\paragraph{Wrong attempt: its aim and premises.}
The argument that ends in Eq.~\eqref{eq:wrongI} is wrong, and it is set out in full so that the fault can be traced. Its aim is the spin splitting of a valence level of Ga in GaAs, with the 3d shell frozen into the core. Hartree atomic units are used unless eV or meV is written. The core density $n_c$ is fixed and unpolarised, $n_v$ is the valence pseudo-density, and $m=n_\uparrow-n_\downarrow$. A functional written with one argument is taken at $m=0$. Explicit formulas and numbers use the exchange part of the local spin-density approximation (LSDA), without correlation:
\begin{equation}
E_x[n,m]=-\frac{3C}{8}\int\left[(n+m)^{4/3}+(n-m)^{4/3}\right]d^3r,
\qquad C=\left(\frac{3}{\pi}\right)^{1/3}.
\label{eq:Ex}
\end{equation}
Since $n+m=2n_\uparrow$ and $n-m=2n_\downarrow$, differentiation with respect to each spin density gives the potentials, and a further derivative at $m=0$ gives the kernel:
\begin{equation}
v_x^{\uparrow,\downarrow}=-C\,(n\pm m)^{1/3},
\qquad
f_x(n)=\frac{dv_x}{dn}=-\frac{C}{3}\,n^{-2/3}.
\label{eq:vf}
\end{equation}
In the difference of the two potentials the even powers of $m$ cancel, so the local spin splitting is
\begin{equation}
\Delta(n,m)=v_x^\downarrow-v_x^\uparrow
=\frac{2C}{3}\,\frac{m}{n^{2/3}}
\left[1+\frac{5}{27}\frac{m^2}{n^2}+\dots\right].
\label{eq:split}
\end{equation}
We take $|m|\ll n_v$ and keep the leading term.

\paragraph{On the densities that stand for Ga.}
The model core holds $N_i=18$ inner electrons and $N_d=10$ electrons of the 3d shell, with assumed shapes and an assumed decay constant $\kappa=8$~bohr$^{-1}$:
\begin{equation}
n_c=n_i+n_d,\qquad
n_i=\frac{N_i\kappa^3}{8\pi}\,e^{-\kappa r},\qquad
n_d=\frac{N_d\kappa^7}{4\pi\,6!}\,r^4e^{-\kappa r}.
\label{eq:core}
\end{equation}
The valence electrons share one normalised, nodeless profile of assumed width $w=2.5$~bohr:
\begin{equation}
g(r)=\frac{e^{-r^2/w^2}}{(\pi w^2)^{3/2}},\qquad n_v=Ng,\qquad m=Mg.
\label{eq:val}
\end{equation}
The reference atom has $N_0=3$ and $M=0$, with density $n_v^0=N_0g$. Bonding to As is represented by an assumed reduction to $N=2.5$ at fixed shape, and a small spin excess $M$ serves as a probe. Level shifts are taken to first order, as averages of the change of potential over $g$, without self-consistent relaxation. All numbers below belong to this model and are not properties of real GaAs.

\paragraph{Wrong attempt: the steps.}
Split the exchange-correlation energy as the density is split:
\begin{equation}
E_{xc}[n_c+n_v,m]=E_{xc}[n_c]+E_{xc}[n_v,m]
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
The first term is a constant for a frozen core, so the valence electrons feel $v_{xc}^\sigma[n_v,m]$, where $\sigma$ labels the spin. Let $V_{\rm scr}^0$ be the screened pseudopotential that reproduces the valence levels of the reference atom. Its angular-momentum label is suppressed, because the same local terms are subtracted in every channel. Unscreen it by removing the valence Hartree potential $v_H$ and the valence exchange-correlation potential, then screen it again with the new density:
\begin{align}
V_{\rm ion}^{\rm lin}&=V_{\rm scr}^0-v_H[n_v^0]-v_{xc}[n_v^0],
\label{eq:unlin}\\
V^{{\rm lin},\sigma}&=V_{\rm ion}^{\rm lin}+v_H[n_v]+v_{xc}^\sigma[n_v,m].
\label{eq:Vlin}
\end{align}
The potentials of neighbouring ions are left out, since they cancel from the differences taken below. The last term of Eq.~\eqref{eq:Vlin} carries the spin dependence, so the local splitting is $\Delta(n_v,m)$. Its average over $g$ is a level splitting $I_{\rm lin}M$. With $\int g^{4/3}d^3r=(3/4)^{3/2}/(\sqrt{\pi}\,w)$,
\begin{equation}
I_{\rm lin}=\frac{2C}{3}\int\frac{g^2}{n_v^{2/3}}\,d^3r
=\frac{\sqrt3\,C}{4\sqrt{\pi}\,w\,N^{2/3}}
\qquad\text{(wrong answer)}.
\label{eq:wrongI}
\end{equation}
This gives a splitting of 1.42~eV per unit of $M$.

\paragraph{The symptom: the answer depends on a label.}
A check on the reference atom reveals nothing. At $n_v=n_v^0$ and $m=0$, Eq.~\eqref{eq:Vlin} adds back what Eq.~\eqref{eq:unlin} removed and returns $V_{\rm scr}^0$, whatever functional was subtracted.

Instead, keep every density fixed and call the closed 3d shell ``valence''. Neither the total density nor $m$ changes, so the splitting of a Kohn--Sham potential cannot change. Yet the recipe now puts $n_d+n_v$ in the denominator of Eq.~\eqref{eq:wrongI}. For any unpolarised background $\rho$ admitted into the functional, define
\begin{equation}
I[\rho]=\frac{2C}{3}\int\frac{g^2}{(\rho+n_v)^{2/3}}\,d^3r,
\label{eq:Irho}
\end{equation}
so that $I_{\rm lin}=I[0]$. Relabelling lowers the prediction from 1.42~eV to $I[n_d]=$ 1.09~eV. One state has received two splittings, so a step of the argument must depend on where the line between core and valence is drawn.

\paragraph{The faulty line.}
That step is Eq.~\eqref{eq:slip}. For positive $a$ and $b$,
\begin{equation}
(a+b)^{4/3}=a\,(a+b)^{1/3}+b\,(a+b)^{1/3}>a^{4/3}+b^{4/3},
\end{equation}
and at $a=b$ the two sides differ by the factor $2^{1/3}$. The omitted cross term
\begin{equation}
E_{cv}[n_v,m]=E_{xc}[n_c+n_v,m]-E_{xc}[n_c]-E_{xc}[n_v,m]
\label{eq:cross}
\end{equation}
is therefore negative for unpolarised local exchange whenever the two densities overlap. In the model it is −7.59~eV at $M=0$. Freezing the core fixes $n_c$, but it does not fix $E_{cv}$, which also depends on $n_v$ and $m$.

The Hartree energy has a cross term too, namely $\int v_H[n_c]\,n_v\,d^3r$. This one is linear in $n_v$, so its derivative is a fixed potential that an ionic pseudopotential can hold. The derivative of $E_{cv}$ changes with the valence density.

\paragraph{The mended derivation.}
Keep $E_{xc}[n_c+n_v,m]$ whole. Because $\delta n_c=0$, its derivative with respect to a valence spin density is the potential at the total density, $v_{xc}^\sigma[n_c+n_v,m]$. Requiring again that the reference atom return $V_{\rm scr}^0$ fixes the unscreening:
\begin{align}
V_{\rm ion}&=V_{\rm scr}^0-v_H[n_v^0]-v_{xc}[n_c+n_v^0],
\label{eq:unnl}\\
V^\sigma&=V_{\rm ion}+v_H[n_v]+v_{xc}^\sigma[n_c+n_v,m].
\label{eq:Vnl}
\end{align}
This is the nonlinear core correction. The splitting now depends on the sum $n_c+n_v$, so it passes the relabelling test. Errors below are measured against Eq.~\eqref{eq:Vnl}, with the same pseudo-density $n_v$ in both schemes.

\paragraph{On the word ``linearisation''.}
Subtracting Eq.~\eqref{eq:unnl} from Eq.~\eqref{eq:unlin} gives
\begin{equation}
V_{\rm ion}^{\rm lin}-V_{\rm ion}
=v_{xc}[n_c+n_v^0]-v_{xc}[n_v^0]
=\left.\frac{\delta E_{cv}}{\delta n_v}\right|_{n_v^0,\,m=0}.
\label{eq:tangent}
\end{equation}
The faulty scheme thus hides the first derivative of the cross term inside its ionic potential, frozen at the reference density. Up to a constant, it replaces $E_{cv}$ by its tangent at that density. What it loses begins with the second derivative, which is a difference of kernels.

\paragraph{On the error in the transferred potential.}
At $m=0$ define the missing potential as $\delta V=V-V^{\rm lin}$, corrected minus linearised. The Hartree terms and $V_{\rm scr}^0$ cancel:
\begin{equation}
\delta V=\bigl(v_{xc}[n_c+n_v]-v_{xc}[n_c+n_v^0]\bigr)
-\bigl(v_{xc}[n_v]-v_{xc}[n_v^0]\bigr).
\label{eq:dV}
\end{equation}
Join the two valence densities by $n_\lambda=n_v^0+\lambda\,\delta n_v$, where $\delta n_v=n_v-n_v^0$. Suppose that the kernel $f_{xc}(\mathbf r,\mathbf r')=\delta v_{xc}(\mathbf r)/\delta n(\mathbf r')$ exists along this path. Each bracket is the integral of its own $\lambda$ derivative, and the chain rule gives
\begin{equation}
\delta V(\mathbf r)=\int_0^1 d\lambda\int d^3r'\,
\bigl(f_{xc}[n_c+n_\lambda]-f_{xc}[n_\lambda]\bigr)(\mathbf r,\mathbf r')\,
\delta n_v(\mathbf r').
\label{eq:kernel}
\end{equation}
To first order in $\delta n_v$, replace $n_\lambda$ by $n_v^0$. For local exchange the kernel is $f_x(n)\,\delta(\mathbf r-\mathbf r')$, and at each point
\begin{align}
\delta V&=\int_{n_v^0}^{n_v}\bigl[f_x(n_c+n)-f_x(n)\bigr]\,dn\nonumber\\
&=C\left[n_v^{1/3}-(n_v^0)^{1/3}-(n_c+n_v)^{1/3}+(n_c+n_v^0)^{1/3}\right].
\label{eq:local}
\end{align}
By Eq.~\eqref{eq:vf} the integrand is positive for $n_c>0$, so $\delta V$ has the sign of $\delta n_v$. Where the atom loses valence charge inside its core, the linearised potential lies too high.

\paragraph{On the spin splitting.}
The ionic potential is the same for both spins, so nothing in Eq.~\eqref{eq:tangent} can compensate an error in the splitting. Equation~\eqref{eq:split}, taken at the same $m$ in both schemes, gives the local overestimate
\begin{equation}
R(r)=\lim_{m\to0}\frac{\Delta(n_v,m)}{\Delta(n_c+n_v,m)}
=\left(\frac{n_c+n_v}{n_v}\right)^{2/3}.
\label{eq:R}
\end{equation}
The correct level splitting is $I[n_c]\,M$. Because $g^2n_v^{-2/3}$ is proportional to $g^{4/3}$, the ratio $I[n_c]/I[0]$ is the mean of $1/R$ with weight $g^{4/3}$.

The same integrals govern the charge error. Put $n=N'g$ in Eq.~\eqref{eq:local}, average over $g$, and note that $I[\rho]=-2\int g^2f_x(\rho+n_v)\,d^3r$. The missing level shift is
\begin{equation}
\delta\varepsilon=\int g\,\delta V\,d^3r
=\frac12\int_{N_0}^{N}\bigl(I[0]-I[n_c]\bigr)\,dN',
\label{eq:deps}
\end{equation}
with both coefficients evaluated at the valence count $N'$.

\paragraph{On the partial core.}
The density of Eq.~\eqref{eq:core} has a cusp at the nucleus. Replace it inside a radius $r_0$ by a function that is even in $r$ and smooth at the origin:
\begin{equation}
\tilde n_c(r)=
\begin{cases}
A\sin(Br)/r, & r<r_0,\\
n_c(r), & r\ge r_0.
\end{cases}
\label{eq:pc}
\end{equation}
The inner form has logarithmic derivative $B\cot(Br)-1/r$, which is free of $A$. Matching value and slope at $r_0$ therefore gives, with $x=Br_0$,
\begin{equation}
x\cot x=1+\frac{r_0\,n_c'(r_0)}{n_c(r_0)},
\qquad
A=\frac{r_0\,n_c(r_0)}{\sin x}.
\label{eq:match}
\end{equation}
On $0<x<\pi$ the function $x\cot x$ falls from $1$ to $-\infty$, its derivative $(\sin x\cos x-x)/\sin^2x$ being negative. For $n_c'(r_0)<0$ there is thus one root in this interval, and it makes $\tilde n_c$ positive throughout. A root beyond $\pi$ would put a node inside $r_0$.

The same $\tilde n_c$ must enter Eqs.~\eqref{eq:unnl} and \eqref{eq:Vnl} for the reference atom to be recovered. The remaining error is then the integral in Eq.~\eqref{eq:local} with $f_x(\tilde n_c+n)$ in place of $f_x(n)$, and it vanishes for $r\ge r_0$. The remaining factor in the splitting is $\tilde R=[(n_c+n_v)/(\tilde n_c+n_v)]^{2/3}$.

We fix $r_0$ as the innermost radius at which $n_c/n_v^0$ has fallen to an assumed value of 2. This gives $r_0=$ 1.59~bohr, $x=$ 2.80, $B=$ 1.76~bohr$^{-1}$ and $A=$ 0.217~bohr$^{-2}$. The central density drops from 367 to $AB=$ 0.382~bohr$^{-3}$. The partial core enters the exchange-correlation term alone, so the charge removed from it does not alter the electrostatics.

\paragraph{On what the matching leaves open.}
The curvature is not matched: $\tilde n_c''$ is 0.179~bohr$^{-5}$ just inside $r_0$ and 1.35~bohr$^{-5}$ just outside. For a gradient-dependent energy density $e(n,n')$ in spherical symmetry,
\begin{equation}
v_{xc}=\frac{\partial e}{\partial n}
-\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{\partial e}{\partial n'}\right)
\end{equation}
contains the term $-(\partial^2e/\partial n'^2)\,n''$. Where that coefficient is nonzero, Eq.~\eqref{eq:pc} produces a step in the potential at $r_0$. The LSDA potential contains no derivative of the density and stays continuous.

\paragraph{The size of the error for the Ga model.}
At $N=2.5$ the local errors are as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (bohr) & $n_c/n_v$ & $R$ & $\tilde R$ & $\delta V$ (eV)\\
\hline
0.5 & 339 & 48.8 & 8.77 & −0.496\\
1.0 & 36.8 & 11.3 & 2.48 & −0.442\\
1.5 & 3.71 & 2.81 & 1.04 & −0.286\\
2.0 & 0.278 & 1.18 & 1 & −0.0582\\
\hline
\end{tabular}
\end{center}
The sphere $r<r_0$ holds 21.7\,\% of the weight $g^{4/3}$, so the large local factors in it act on a limited part of the average. The corrected coefficient is $I[n_c]=$ 1.08~eV, and the wrong answer of 1.42~eV exceeds it by 31.3\,\%. The partial core gives $I[\tilde n_c]=$ 1.11~eV, an excess of 2.5\,\%.

For the transfer from $N_0=3$ to $N=2.5$, Eq.~\eqref{eq:deps} places the linearised valence level 77.7~meV too high. With the partial core it lies 6.8~meV too high. In this model the partial core thus removes 92\,\% of the error in the spin splitting and 91\,\% of the error in the level position.

Equation~\eqref{eq:Irho} averages the local spin splitting over $g$, and the figure shows its radial integrand $(2C/3)\,4\pi r^2g^2/(\rho+n_v)^{2/3}$ at $N=2.5$ and $w=2.5$~bohr, so that the areas under the curves are $I[0]$, $I[\tilde n_c]$ and $I[n_c]$. The linearised curve lies too high wherever the core density is appreciable, but all three agree in the outer region that supplies most of the correct splitting. The partial-core curve coincides with the full-core one beyond $r_0=1.59$~bohr and leaves only a small excess inside.

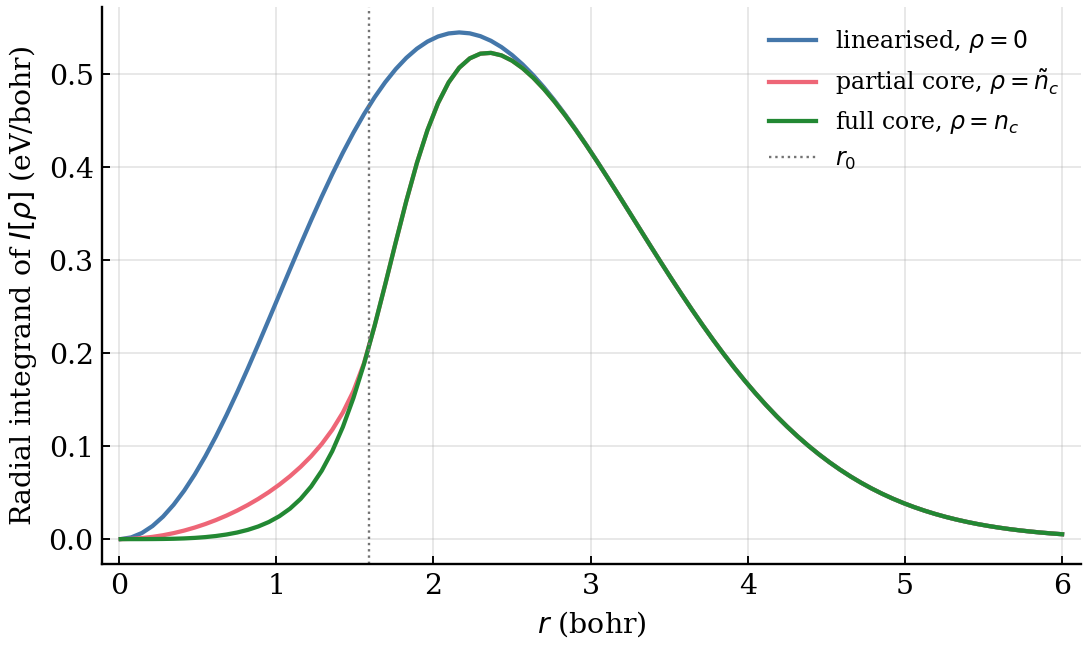

